# Exponential approach to steady dishing during overpolish

A flat array of tungsten contacts in oxide is polished past the moment at which the tungsten overburden clears. If the slurry removes tungsten faster than oxide at equal pressure, the contact tops sink below the oxide. This guide derives the depth of that recess as a function of time. At each **Predict** prompt, write down an answer before reading on.

## 1. Quantities and premises

Let $z_o(t)$ and $z_m(t)$ be the heights of the oxide and tungsten surfaces above a fixed plane in the wafer. The dishing is

$$d(t)=z_o(t)-z_m(t),$$

so a positive $d$ means recessed tungsten. The metal density $D$, with $0<D<1$, is the fraction of the array area occupied by tungsten. The derivation rests on six premises.

1. **Two flat surfaces.** All contact tops share one height, and the oxide between them has one height. The contact walls are vertical, so $D$ does not change with depth. The area of any liner is set to zero.
2. **Preston's law.** Each surface recedes at a rate proportional to its local pressure, $p_m$ or $p_o$:
$$\frac{dz_m}{dt}=-K_m p_m,\qquad \frac{dz_o}{dt}=-K_o p_o .$$
The constant relative speed of pad and wafer is included in $K_m$ and $K_o$, whose unit is length per time per pressure.
3. **Slurry.** The oxidiser-rich slurry enters through constant coefficients with $K_m>K_o>0$. Removal of tungsten without pressure is set to zero.
4. **Pad.** The pad acts as a bed of independent linear springs with stiffness $k$ per area, a pressure per length. A spring compressed by $c\ge 0$ exerts the pressure $kc$.
5. **Load.** The mean pressure $P$ over the array is constant, and the forces balance at every instant.
6. **Start.** Time zero is the moment of clearing, when the surface is flush: $d(0)=0$.

## 2. How the load is shared

Let $h$ be the height that the pad face would have without compression. The oxide compresses the pad by $z_o-h$ and the tungsten compresses it by $z_m-h$. While both surfaces touch the pad,

$$p_o=k(z_o-h),\qquad p_m=k(z_m-h).$$

Subtraction removes the unknown $h$:

$$p_o-p_m=kd. \tag{1}$$

The oxide covers the fraction $1-D$ of the area and the tungsten covers $D$. The force balance per array area is therefore

$$(1-D)p_o+Dp_m=P. \tag{2}$$

**Predict.** In a sparse array, with $D<1/2$, the tungsten begins to sink. Which pressure moves further from $P$: the one on the tungsten or the one on the oxide?

**Check.** Insert $p_m=p_o-kd$ from (1) into (2):

$$(1-D)p_o+Dp_o-Dkd=P .$$

The first two terms add up to $p_o$. Hence

$$p_o=P+Dkd,\qquad p_m=P-(1-D)kd. \tag{3}$$

The tungsten pressure falls by $(1-D)kd$, while the oxide pressure rises by $Dkd$. For $D<1/2$ the first change is the larger one. The force taken off the small tungsten area is spread over the larger oxide area.

Equation (3) also states when the contact assumption holds. The tungsten touches the pad as long as $p_m\ge0$, which means

$$d\le\frac{P}{(1-D)k}. \tag{4}$$

Section 5 shows that the solution obeys this condition at all times.

## 3. The equation of motion

Differentiate $d=z_o-z_m$ and use Preston's law:

$$\frac{dd}{dt}=K_mp_m-K_op_o. \tag{5}$$

Tungsten removal deepens the recess and oxide removal reduces it, which fixes the two signs.

**Predict.** Substituting (3) into (5) will give a restoring term proportional to $d$. Will $K_m$ be weighted by the tungsten fraction $D$ or by the oxide fraction $1-D$?

**Check.** The substitution gives

$$\frac{dd}{dt}=K_m\left[P-(1-D)kd\right]-K_o\left[P+Dkd\right].$$

Collect the terms with and without $d$:

$$\frac{dd}{dt}=(K_m-K_o)P-k\left[(1-D)K_m+DK_o\right]d. \tag{6}$$

The weights are crossed: $K_m$ carries the oxide fraction. The reason lies in (3), where the tungsten pressure responds to $d$ with the factor $1-D$.

Introduce the abbreviation

$$\bar K=(1-D)K_m+DK_o .$$

It is positive because both of its terms are positive. Now define

$$\frac1\tau=k\bar K,\qquad d_{ss}=\frac{(K_m-K_o)P}{k\bar K}. \tag{7}$$

The product $k\bar K$ has the unit of an inverse time, and $P/k$ is a length, so $\tau$ is a time and $d_{ss}$ is a length. Since $(K_m-K_o)P=d_{ss}/\tau$, equation (6) becomes

$$\frac{dd}{dt}=\frac{d_{ss}-d}{\tau}. \tag{8}$$

## 4. Solving for the dishing

**Predict.** Equation (8) says that the rate of deepening is proportional to the distance still to go. What function of time should that remaining distance be?

**Check.** Move the term with $d$ to the left side of (8) and multiply by $e^{t/\tau}$:

$$e^{t/\tau}\frac{dd}{dt}+\frac{1}{\tau}e^{t/\tau}d=\frac{d_{ss}}{\tau}e^{t/\tau}.$$

By the product rule, the left side is the derivative of $e^{t/\tau}d$. Integrate from $0$ to $t$:

$$e^{t/\tau}d(t)-d(0)=d_{ss}\left(e^{t/\tau}-1\right).$$

With $d(0)=0$, multiplication by $e^{-t/\tau}$ gives the result:

$$\boxed{d(t)=d_{ss}\left(1-e^{-t/\tau}\right)},\qquad \frac1\tau=k\left[(1-D)K_m+DK_o\right]. \tag{9}$$

The remaining distance $d_{ss}-d=d_{ss}e^{-t/\tau}$ decays exponentially. Any solution of (8) with a flush start must pass through these steps, so the solution is unique.

The time at which the dishing reaches a fraction $f$ of its steady value, with $0<f<1$, follows from $1-e^{-t_f/\tau}=f$:

$$t_f=-\tau\ln(1-f). \tag{10}$$

## 5. Does the tungsten stay in contact?

The derivation used (3), which requires $p_m\ge0$. Because $K_m>K_o$, the dishing in (9) rises from zero towards $d_{ss}$, and $p_m$ falls from $P$ towards

$$p_{m,ss}=P-(1-D)kd_{ss}
=P\,\frac{\bar K-(1-D)(K_m-K_o)}{\bar K}.$$

The numerator is $DK_o+(1-D)K_o=K_o$. Therefore

$$p_{m,ss}=\frac{K_o}{\bar K}P>0. \tag{11}$$

The tungsten pressure stays above this positive limit at every finite time. Condition (4) is satisfied throughout, and the solution is consistent with the premise of contact.

The same substitution for the oxide gives

$$p_{o,ss}=P+Dkd_{ss}=P\,\frac{\bar K+D(K_m-K_o)}{\bar K}=\frac{K_m}{\bar K}P. \tag{12}$$

## 6. Reading the result

**Predict.** The pad stiffness $k$ is doubled and everything else is kept. What happens to the initial slope, the time constant and the steady dishing?

**Check.** Differentiation of (9) at $t=0$ gives

$$\left.\frac{dd}{dt}\right|_{0}=\frac{d_{ss}}{\tau}=(K_m-K_o)P. \tag{13}$$

The stiffness cancels, so the slope is unchanged. On a flush surface both materials carry the pressure $P$, and the slope is the difference between their removal rates at that pressure. By (7), $\tau$ and $d_{ss}$ are both halved. The stiffer pad leaves the start as it was and ends the deepening at half the depth.

**Predict.** Now the pressure $P$ is doubled instead. Does the array reach its steady state sooner?

**Check.** The time constant in (7) does not contain $P$, so the approach takes the same time. The initial slope and the steady dishing both double.

The density acts through $\bar K=K_m-D(K_m-K_o)$, which falls as $D$ grows. A denser array therefore has a larger $d_{ss}$ and a larger $\tau$. The two limits of the steady dishing are

$$d_{ss}\to\left(1-\frac{K_o}{K_m}\right)\frac Pk\quad(D\to0),\qquad
d_{ss}\to\left(\frac{K_m}{K_o}-1\right)\frac Pk\quad(D\to1).$$

## 7. Steady dishing is not the end of removal

**Predict.** When $d$ has settled at $d_{ss}$, are the two surfaces at rest?

**Check.** Multiply (11) by $K_m$ and (12) by $K_o$. Both products equal

$$v_{ss}=\frac{K_mK_o}{\bar K}P=\frac{P}{(1-D)/K_o+D/K_m}. \tag{14}$$

The surfaces recede together at this common speed. The recess keeps its depth while the whole array sinks.

The oxide loss since clearing is the time integral of its removal rate:

$$E(t)=K_o\int_0^t\left[P+Dkd(t')\right]dt' .$$

The integral of (9) is

$$\int_0^t d(t')\,dt'=d_{ss}t-\tau d_{ss}\left(1-e^{-t/\tau}\right)=d_{ss}t-\tau d(t).$$

The terms proportional to $t$ combine to $K_o(P+Dkd_{ss})t=v_{ss}t$. In the remaining term, $k\tau=1/\bar K$. Hence

$$E(t)=v_{ss}t-\frac{DK_o}{\bar K}d(t). \tag{15}$$

The oxide loss lags behind $v_{ss}t$ because the oxide pressure starts at $P$ and rises to its steady value. The tungsten surface falls by $E(t)+d(t)$ in the same time.

## 8. If the surface does not start flush

Suppose that overpolish begins with a recess $d_0\ge0$ that satisfies (4). Equation (8) is unchanged, and the integration in Section 4 now keeps the term $d(0)=d_0$:

$$d(t)=d_{ss}+(d_0-d_{ss})e^{-t/\tau}. \tag{16}$$

**Predict.** What happens if $d_0$ is larger than $d_{ss}$?

**Check.** The second term is positive and decays, so the recess becomes shallower. The oxide then recedes faster than the tungsten until their speeds agree. Contact is maintained because $d(t)$ lies between $d_0$ and $d_{ss}$, and both values satisfy (4).

## 9. Numerical illustration: a tungsten contact array

Consider a model array with metal density $D=$ 0.2, contact depth 300 nm and mean pressure $P=$ 20 kPa. The oxidiser-rich slurry is represented by the assumed coefficients $K_m=$ 0.25 nm/(s kPa) for tungsten and $K_o=$ 0.02 nm/(s kPa) for oxide. The assumed pad stiffness is $k=$ 1 kPa/nm. The results below belong to this model.

**Predict.** Estimate $\tau$ and $d_{ss}$ from (7) before reading the values.

**Check.** The weighted coefficient is $\bar K=$ 0.204 nm/(s kPa). It gives

- a time constant $\tau=$ 4.90 s,
- an initial slope of 4.60 nm/s,
- a steady dishing $d_{ss}=$ 22.5 nm,
- a common steady removal rate $v_{ss}=$ 0.490 nm/s.

Equations (9), (15) and (3) then give the course of the overpolish from a flush start:

| Time (s) | Dishing (nm) | Oxide loss (nm) | Tungsten loss (nm) | $p_m$ (kPa) | $p_o$ (kPa) |
|---|---|---|---|---|---|
| 5 | 14.4 | 2.17 | 16.6 | 8.47 | 22.9 |
| 10 | 19.6 | 4.52 | 24.1 | 4.31 | 23.9 |
| 20 | 22.2 | 9.37 | 31.5 | 2.27 | 24.4 |

The tungsten loss at the last listed time is smaller than the contact depth, so the contacts are still filled and $D$ keeps its value. By (10), the dishing reaches the fraction 0.9 of its steady value after 11.3 s. From the second to the third listed time, the dishing grows by 2.55 nm while the oxide loses 4.85 nm.

How do a stiffer pad and a higher pressure change the approach to steady dishing? The plot shows $d(t)$ from (9) for the model array with $k=$ 1 kPa/nm and $P=$ 20 kPa, and then with either $k$ or $P$ doubled, while $D=$ 0.2, $K_m=$ 0.25 nm/(s kPa) and $K_o=$ 0.02 nm/(s kPa) are held fixed. With the stiffer pad the curve starts at the same slope but levels off sooner and at half the depth, whereas the higher pressure doubles the dishing at every time after clearing.

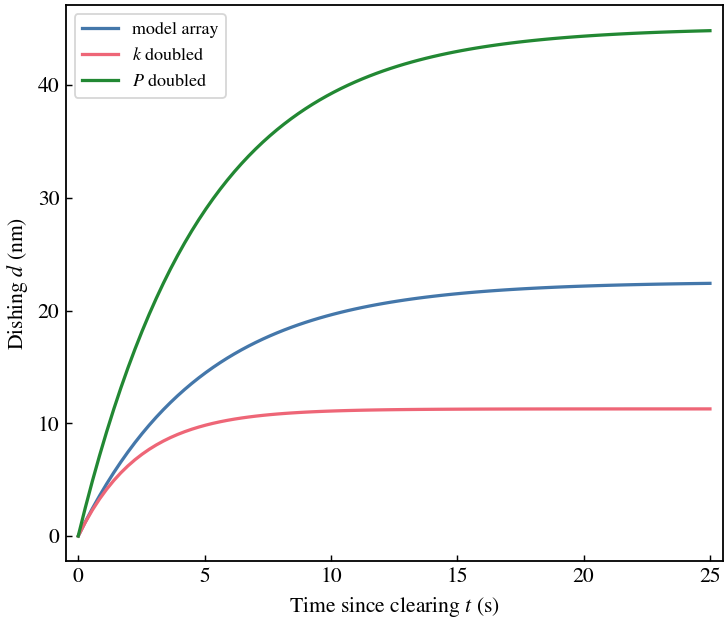

